Question. InP grows at 600 °C under H₂S at partial pressure p. How does the buried sulphur concentration N respond when p, the growth rate R or the donor diffusivity D doubles, or when the surface Fermi level is pinned deeper?

On "linear in pressure". Take sulphur as a fully ionized single donor and electrons as equilibrated and non-degenerate; omit holes and compensation. At fixed temperature T and fixed hydrogen and phosphorus pressures, mass action gives Cn = Kp, with C and n the donor and electron concentrations and K a constant. Assume this equilibrium at the surface. Pinning fixes n = nₛ there, so Cₛ = Kp/nₛ. A neutral bulk in equilibrium with the gas has instead n = C = √(Kp). Take Cₛ > nₛ.

On "depletion width". The bands bend by ukT, where u = ln(N/nₛ) and k is Boltzmann's constant. A donor's energy U, in units of kT, goes from 0 at the surface to u at depth x = W. As a model, prescribe a uniform field, U = u·min(x/W, 1), with W independent of doping. With the Einstein relation, the steady donor flux in the frame of the surface is

RC − D(dC/dx + C dU/dx) = RN.

Multiply by exp(U − Rx/D), integrate over all depths, and put t = Rx/D and P = RW/D:

Cₛ/N = G = ∫₀^∞ exp[u·min(t/P, 1) − t] dt = (u e^(u−P) − P)/(u − P),  (1)

with G = 1 + u at P = u. Thus e^u G = Cₛ/nₛ. The left side rises with u from 1 at u = 0, so u is positive: the field pulls donors back toward the surface.

On "slow" and "fast". The integral obeys e^(u−P) ≤ G ≤ e^u, the lower bound coming from t > P. Since Kp = N²e^(−u)G,

1 ≤ N/√(Kp) ≤ e^(P/2),

and P ≪ 1 gives the square-root law. For P > u, (1) gives

1 − u/P ≤ N/Cₛ ≤ 1.

Hence P ≫ u freezes in the linear law: growth outruns the drift speed Du/W.

On the signs. Define θ = ∂ln G/∂u and γ = −∂ln G/∂ln P. Being a weighted mean of min(t/P, 1), θ lies between 0 and 1; γ is positive because the integrand falls as P grows. Differentiating (1),

(1 + θ) d ln N = d ln p − (1 − θ) d ln nₛ + γ d ln P.  (2)

So doubling p multiplies N by between √2 and 2. Doubling R raises N and doubling D lowers it; both effects vanish in either limit, where N is independent of P. Pinning deeper below the conduction band by kT ln 2 = 52.2 meV halves nₛ and multiplies N by between 1 (slow) and 2 (fast).

On the sizes. Assume model values nₛ = 10¹⁶ cm⁻³, Cₛ = 10¹⁸ cm⁻³, W = 40 nm, R = 1 nm/s and three diffusivities. For the middle one θ = 0.531 and γ = 1.27; holding these constant in (2) gives the estimates in brackets. The other entries solve (1), each change being made alone.

| | Slow | Middle | Fast |
|---|---|---|---|
| D (cm²/s) | 4 × 10⁻¹² | 10⁻¹³ | 4 × 10⁻¹⁵ |
| P | 0.100 | 4 | 100 |
| N (cm⁻³) | 1.03 × 10¹⁷ | 2.87 × 10¹⁷ | 9.54 × 10¹⁷ |
| Factor on N, p doubled | 1.42 | 1.56 (1.57) | 1.99 |
| Factor on N, R doubled | 1.03 | 1.78 (1.78) | 1.02 |
| Factor on N, D doubled | 0.98 | 0.62 (0.56) | 0.95 |
| Factor on N, nₛ halved | 1.00 | 1.20 (1.24) | 1.97 |

In the middle case P exceeds 1 but is comparable to u = 3.36, and N/Cₛ is 0.29. There, doubling the growth rate buries a higher sulphur concentration than doubling the dopant pressure.

Where does the growth rate matter more than the pressure? The plot follows the four factors on N, solved from (1), against the starting value of P, with Cₛ/nₛ = 100 before each change. Doubling R wins only in a window around the middle case: its effect, like that of doubling D, dies away on both sides, while from slow to fast the factor for doubling p climbs from √2 to 2 and that for halving nₛ from 1 to 2.

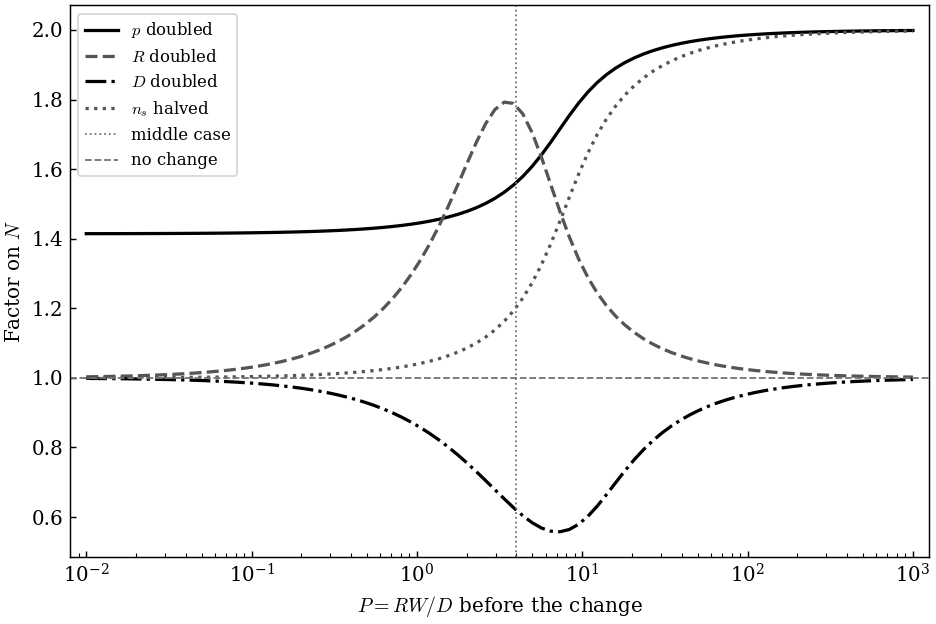

